# Damage depth profile for power-law nuclear stopping: limits and scaling

## 1. Premises

An ion (atomic number $Z_1$, mass $M_1$, energy $E_0$) enters a random target ($Z_2$, $M_2$, number density $N$) at normal incidence. Depth is $x$. The damage profile $F_D(x)$ is the energy per ion and unit depth left in atomic motion.

Collisions are binary, elastic and nonrelativistic. With $\mu=M_2/M_1$, an ion of energy $E$ transfers at most $\gamma E$, where $\gamma=4\mu/(1+\mu)^2$. For a transfer $T$ take Lindhard's power-law cross section,

$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma E,\qquad 0<m<1,$$

$$C=\frac{\pi}{2}\lambda a^2\mu^{-m}\left(\frac{2Z_1Z_2e^2}{a}\right)^{2m},\qquad a=\frac{(9\pi^2/128)^{1/3}a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}}.$$

Here $e^2$ is the squared elementary charge divided by $4\pi\varepsilon_0$, $a_0$ is the Bohr radius and $\lambda$ is a pure number. The nuclear stopping cross section $S_n=\int T\,d\sigma$ converges because $m<1$:

$$NS_n=A\,E^{1-2m},\qquad A=\frac{NC\gamma^{1-m}}{1-m}.\tag{1}$$

Four further premises define the basic model.

- **P1.** The path is straight.
- **P2.** The ion slows continuously, at its mean rate of loss.
- **P3.** No energy goes to electrons.
- **P4.** A recoil deposits its energy where it is created.

**Setting.** Bi⁺ at 30 keV, with $Z_1$ = 83 and $M_1$ = 208.98 amu, enters a model silicon target with $Z_2$ = 14 and $M_2$ = 28.085 amu. Assume $N$ = 5 × 10²² cm⁻³, $m=1/3$ and $\lambda$ = 1.3. All results in numbers belong to this model. The inputs give $\mu$ = 0.134, $\gamma$ = 0.418 and $a$ = 0.0940 Å.

## 2. Dimensional analysis

Under P1–P4, $F_D$ is fixed by $x$, $E_0$, $A$ and $m$. The coefficient $A$ has dimension energy$^{2m}$/length, so $E_0$ and $A$ form one length:

$$L=\frac{E_0^{2m}}{A}=\frac{E_0}{NS_n(E_0)}.$$

Four dimensioned quantities and two dimensions leave two groups (Buckingham's theorem):

$$F_D=\frac{E_0}{L}\,f\!\left(\frac{x}{L};m\right).$$

Hence every depth scales as $E_0^{2m}/N$ and every height as $NE_0^{1-2m}$. Masses and charges enter through $L$, and $m$ sets the shape.

## 3. Profile and moments

The slowing-down equation $dE/dx=-AE^{1-2m}$ integrates to $E^{2m}=E_0^{2m}-2mAx$. The ion stops at the range $R$:

$$R=\frac{L}{2m},\qquad E(x)=E_0\left(1-\frac{x}{R}\right)^{1/(2m)}.$$

By P3 and P4, $F_D=-dE/dx$:

$$F_D(x)=\frac{E_0}{2mR}\left(1-\frac{x}{R}\right)^{1/(2m)-1},\qquad 0\le x<R,\tag{2}$$

and $F_D=0$ beyond $R$. Its integral is $E_0$. Integration by parts gives the mean damage depth:

$$\bar x=\frac{1}{E_0}\int_0^R xF_D\,dx=\frac{1}{E_0}\int_0^R E\,dx=\frac{2mR}{1+2m}=\frac{L}{1+2m}.\tag{3}$$

Likewise the second moment is $(2/E_0)\int_0^R xE\,dx=8m^2R^2/[(1+2m)(1+4m)]$. The standard deviation is therefore

$$\Delta=\frac{\bar x}{\sqrt{1+4m}}.$$

For $m=1/3$ the profile is $F_D\propto\sqrt{1-x/R}$, with $\bar x=2R/5$. In the setting:

| Quantity | Value |
|---|---|
| $F_D(0)=E_0/L$ | 2.30 keV/nm |
| $L$ | 13.0 nm |
| $R$ | 19.5 nm |
| $\bar x$ | 7.81 nm |
| $\Delta$ | 5.11 nm |

## 4. Limits in depth and in the exponent

**Near the surface.** With $y=x/L\ll1$,

$$F_D=\frac{E_0}{L}\left[1-(1-2m)\,y+O(y^2)\right].$$

**Near the end of range.** The last fraction $\zeta$ of the path receives the energy $E_0\zeta^{1/(2m)}$. As $x\to R$, $F_D$ vanishes for $m<1/2$ and diverges integrably for $m>1/2$.

**Small $m$, at fixed $L$ and $y$.** The logarithm of the shape is

$$\left(\frac{1}{2m}-1\right)\ln(1-2my)=-y+m(2y-y^2)+O(m^2),$$

so that

$$F_D=\frac{E_0}{L}\exp(-y)\left[1+m(2y-y^2)+O(m^2)\right],\qquad \bar x=L\left[1-2m+O(m^2)\right].$$

The range diverges while the mean damage depth tends to $L$. The correction reaches order one at $y\sim m^{-1/2}$, ahead of the end of range at $y=1/(2m)$.

**Crossover at $m=1/2$.** Put $m=1/2+\delta$ and expand at fixed $R$ and $x<R$:

$$F_D=\frac{E_0}{R}\left\{1-2\delta\left[1+\ln\left(1-\frac{x}{R}\right)\right]+O(\delta^2)\right\},\qquad \bar x=\frac{R}{2}\left[1+\delta+O(\delta^2)\right].$$

At $\delta=0$ the profile is flat. As $\delta$ rises through zero, the peak moves from the surface to the end of range.

**$m\to1$, at fixed $R$.** The profile tends to $(E_0/2R)(1-x/R)^{-1/2}$, and $\bar x/R=2/3-\tfrac29(1-m)+\dots$ Over $0<m<1$ the ratio $\bar x/R$ thus rises from 0 to 2/3.

Where along its path does the ion leave its energy as $m$ changes? The figure shows the profile (2) at fixed $E_0$ and $R$ for four exponents, including the setting's $m=1/3$, and for the limit $m\to1$. For $m<1/2$ the damage peaks at the surface and falls to zero at $R$, at $m=1/2$ it is flat, and for $m>1/2$ it rises toward an integrable divergence at $R$, just short of which the curves are cut off.

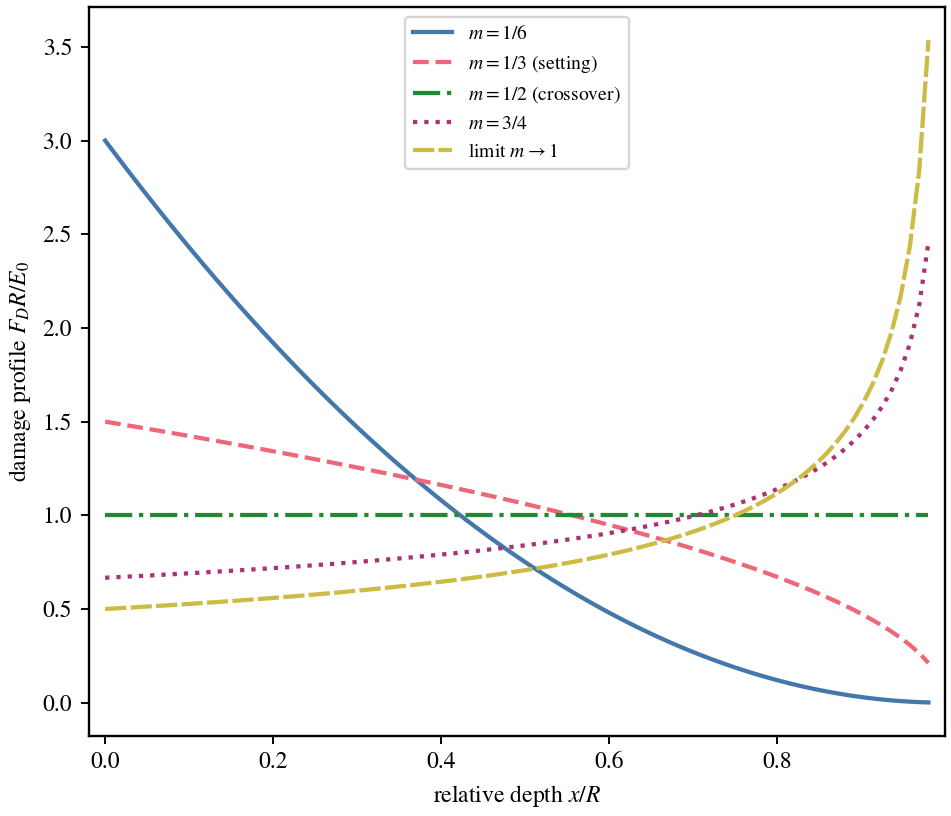

## 5. Scaling with energy, mass and charge

**Energy.** A fixed depth $x$ receives no damage until $E_0$ exceeds $E_x=(2mAx)^{1/(2m)}$. Above that energy, (2) reads

$$F_D=AE_0^{1-2m}\left[1-(E_x/E_0)^{2m}\right]^{1/(2m)-1}.$$

For $E_0\gg E_x$ this is the surface expansion of Section 4. Doubling $E_0$ in the setting multiplies all depths by 1.59 and the surface value by 1.26.

**Mass.** At fixed energy, density and charges, (1) gives

$$R\propto\mu^{m}\gamma^{m-1}\propto\mu^{2m-1}(1+\mu)^{2-2m}.$$

- Heavy ion, $\mu\ll1$: $R\propto\mu^{2m-1}[1+2(1-m)\mu+\dots]$.
- Light ion, $\mu\gg1$: $R\propto\mu\,[1+2(1-m)/\mu+\dots]$.

The logarithmic derivative is $d\ln R/d\mu=(\mu-1+2m)/[\mu(1+\mu)]$. For $m<1/2$ the range has a minimum at $\mu=1-2m$. The setting has $\mu<1/3$, so a heavier ion of the same charge and energy would go deeper.

**Charge.** At fixed masses, $R\propto a^{2m-2}(Z_1Z_2)^{-2m}$. For $Z_1\gg Z_2$,

$$R\propto Z_1^{(2-8m)/3}Z_2^{-2m}\left[1+(1-m)(Z_2/Z_1)^{2/3}+\dots\right].$$

The opposite limit follows by exchanging $Z_1$ and $Z_2$, with the crossover at $Z_1=Z_2$. In the setting the expansion parameter $(Z_2/Z_1)^{2/3}$ is 0.305.

## 6. Electronic loss

Relax P3 for the ion by adding an electronic stopping $S_e\propto E^{1/2}$. Recoils still leave all their energy in atomic motion, so $F_D=NS_n(E(x))$. One new group appears, $\eta=S_e(E_0)/S_n(E_0)$. With $u=E/E_0$,

$$\frac{S_e}{S_n}=\eta u^q,\qquad q=2m-\tfrac12.$$

For $q\ne0$ the two losses are equal at

$$E_*=E_0\,\eta^{-1/q}.$$

Nuclear loss dominates below $E_*$ if $m>1/4$, and above it if $m<1/4$. At $m=1/4$ the ratio is constant, and the profile keeps its shape with $R$ replaced by $R/(1+\eta)$.

Take $1/4<m<1/2$ for the expansions. A fraction $1/(1+\eta u^q)$ of each energy decrement goes to nuclei. The depth, the total damage energy $E_n$ and the mean damage depth $\bar x_e$ are

$$x(u)=L\int_u^1\frac{v^{2m-1}\,dv}{1+\eta v^q},\qquad \frac{E_n}{E_0}=\int_0^1\frac{du}{1+\eta u^q},\qquad \bar x_e=\frac{E_0}{E_n}\int_0^1\frac{x(u)\,du}{1+\eta u^q}.\tag{4}$$

The range is $R_e=x(0)$.

**Small $\eta$.** Expanding the denominator gives

$$\frac{x(u)}{L}=\frac{1-u^{2m}}{2m}-\eta\,\frac{1-u^{2m+q}}{2m+q}+O(\eta^2).$$

Insert this in (4) and keep first order:

$$\frac{R_e}{R}\simeq1-\frac{4m\,\eta}{8m-1},\qquad \frac{E_n}{E_0}\simeq1-\frac{2\eta}{1+4m},\qquad \frac{\bar x_e}{\bar x}\simeq1-\frac{4(1+m+4m^2)}{(1+4m)(1+8m)}\,\eta.$$

**Large $\eta$.** Expand in $1/(\eta u^q)$. The first two terms are integrable because $q<1/2$:

$$R_e\simeq\frac{2L}{\eta}\left[1-\frac{1}{2(1-2m)\eta}\right],\qquad \frac{E_n}{E_0}\simeq\frac{2}{(3-4m)\eta}-\frac{1}{(2-4m)\eta^2}.$$

At leading order $u=(1-x/R_e)^2$. Hence $F_D=(E_0/L)(1-x/R_e)^{2-4m}$ and $\bar x_e=R_e/(4-4m)$. Depths now scale as $E_0^{1/2}$ in place of $E_0^{2m}$.

**Setting.** Assume $NS_e(E_0)$ = 150 eV/nm, which gives $\eta$ = 0.0651. Quadrature of (4) yields $E_n/E_0$ = 0.947 and $R_e$ = 18.6 nm. The first-order values are 0.944 and 18.5 nm.

For $m=1/3$, $E_*=E_0\eta^{-6}$ exceeds the ion's rest energy, so this nonrelativistic model does not reach the crossover. The location depends on the assumed exponent: the same two stopping values at $E_0$, continued with $m=1/2$, give $E_*=E_0\eta^{-2}$ = 7.1 MeV.

## 7. Discrete collisions, deflection and recoil transport

Keep P3 and drop P1, P2 and P4. The ion starts at $x=0$ in an infinite medium with no binding energy. Recoils are assumed to obey the same cross section with the same $m$ and $\lambda$. Their constants $C_r$ and $a_r$ follow from setting $Z_1=Z_2$ and $M_1=M_2$.

With $t=T/E$, conservation of energy and momentum fixes the laboratory angles of ion and recoil:

$$\cos\phi_1=\frac{1-(1+\mu)t/2}{\sqrt{1-t}},\qquad \cos\phi_2=\sqrt{t/\gamma}.$$

Let $D(E)=\int xF_D\,dx$, averaged over cascades, and let $D_r$ be the same moment for a recoil. A first step $\delta x$ carries the whole energy forward and adds $E\,\delta x$ to the moment. A collision occurs in that step with probability $N\,\delta x\,d\sigma$. By axial symmetry, a particle leaving at angle $\phi$ contributes $\cos\phi$ times its own moment. The terms of order $\delta x$ balance if

$$E=N\int d\sigma\,\left[D(E)-\cos\phi_1\,D(E-T)-\cos\phi_2\,D_r(T)\right].\tag{5}$$

No new energy scale has entered, so $D$ and $D_r$ are proportional to $E^{1+2m}$. For a recoil, $\mu=\gamma=1$, and (5) gives

$$D_r=\frac{E^{1+2m}}{NC_rJ},\qquad J=\int_0^1\frac{1-(1-t)^{3/2+2m}-t^{3/2+2m}}{t^{1+m}}\,dt.$$

For the ion, (5) then gives the mean damage depth with transport, $\bar x_t=D(E_0)/E_0$:

$$\bar x_t=\frac{L\,(1+\rho)}{K},\qquad K=\frac{1-m}{\gamma^{1-m}}\int_0^\gamma\frac{1-\cos\phi_1\,(1-t)^{1+2m}}{t^{1+m}}\,dt,\tag{6}$$

$$\rho=\frac{C}{C_r}\,\frac{\gamma^{1+m}}{(3/2+m)J}=\frac{b\,\mu}{(1+\mu)^{2+2m}},\qquad b=\frac{4^{1+m}}{(3/2+m)J}\left(\frac{a}{a_r}\right)^{2-2m}\left(\frac{Z_1}{Z_2}\right)^{2m}.$$

P4 corresponds to $\rho=0$ and P1 to $\cos\phi_1=1$. Adding P2 keeps the term of the numerator linear in $t$, so $K=1+2m$ and (3) is recovered. Neither $K$ nor $\rho$ contains $E_0$: changing the energy leaves these relative corrections unchanged.

Both mass limits have $\gamma\ll1$. With $s=1/2+2m$, the numerator in $K$ is $(1+2m+\mu/2)\,t-\tfrac12s(s+\mu)\,t^2+\dots$, and

$$K=1+2m+\frac{\mu}{2}-\frac{s(s+\mu)(1-m)}{2(2-m)}\,\gamma+O\big((1+\mu)\gamma^2\big).\tag{7}$$

**Heavy ion.** Put $\gamma\simeq4\mu$ at fixed charges:

$$\frac{\bar x_t}{\bar x}=1+\mu\left[\frac{4m(1-m)}{2-m}-\frac{1}{2(1+2m)(2-m)}+b\right]+O(\mu^2).\tag{8}$$

The first term in the bracket survives when $\cos\phi_1=1$ and $\rho=0$, so it comes from the discreteness of the losses. The second comes from deflection and the third from recoil transport. The mean depth (3) is thus the limit $\mu\to0$ of (6).

**Light ion.** Now $\gamma\simeq4/\mu$, and (7) becomes $K=\mu/2+(1+2m^2)/(2-m)+O(1/\mu)$. Since $\rho=O(\mu^{-1-2m})$,

$$\bar x_t=\frac{2L}{\mu}\left[1-\frac{2(1+2m^2)}{(2-m)\,\mu}+o(1/\mu)\right].$$

Deflection then sets the depth scale, $2L/\mu$.

**Crossover.** The deflection term $\mu/2$ in (7) equals the slowing-down term $1+2m$ at $\mu=2(1+2m)$, which is 10/3 for $m=1/3$.

**Setting.** Here $J$ = 1.98, $K$ = 1.61 and $\rho$ = 0.332. The three terms in the bracket of (8) have magnitudes 0.533, 0.180 and 3.46. In the table, first order means first order in $\eta$ or in $\mu$.

| Mean damage depth | First order (nm) | From (3), (4) or (6) (nm) |
|---|---|---|
| P1–P4 | 7.81 | 7.81 |
| Electronic loss of the ion added | 7.39 | 7.41 |
| P2 dropped | 8.37 | 8.29 |
| P1 and P2 dropped | 8.18 | 8.09 |
| P1, P2 and P4 dropped | 11.8 | 10.8 |

Recoil transport shifts the mean by 2.7 nm, more than the magnitudes of the other three shifts together.

## 8. Fluence and amorphised depth

Return to P1–P4. Let the damage from a fluence $\Phi$ add linearly, with no annealing, sputtering or change in stopping. Count a depth as amorphised once its deposited energy per atom, $\Phi F_D/N$, reaches a threshold $w_c$. The surface reaches it at

$$\Phi_0=\frac{Nw_cL}{E_0}=\frac{w_c}{S_n(E_0)}\propto E_0^{2m-1}.$$

For $m<1/2$ and $\Phi\ge\Phi_0$, (2) gives a layer extending from the surface to

$$x_a=R\left[1-(\Phi_0/\Phi)^{\nu}\right],\qquad \nu=\frac{2m}{1-2m}.$$

- Just above threshold, with $h=\Phi/\Phi_0-1\ll1$: $x_a=\nu Rh\,[1-h/(2-4m)+\dots]$.
- For $\Phi\gg\Phi_0$: $x_a$ saturates at $R$, with a deficit $R(\Phi_0/\Phi)^\nu$.
- Between these regimes, $x_a=R/2$ at $\Phi=2^{1/\nu}\Phi_0$.

At $m=1/2$ the whole range reaches the threshold at $\Phi_0$. For $m>1/2$ the layer starts buried at the end of range. Its thickness is $R(\Phi/\Phi_0)^{2m/(2m-1)}$ until it meets the surface at $\Phi_0$.

**Setting.** Here $\nu=2$. An assumed $w_c$ = 10 eV gives $\Phi_0$ = 2.17 × 10¹³ cm⁻², and the layer fills half the range at 3.07 × 10¹³ cm⁻². A fluence of 5 × 10¹³ cm⁻² gives $x_a$ = 15.8 nm.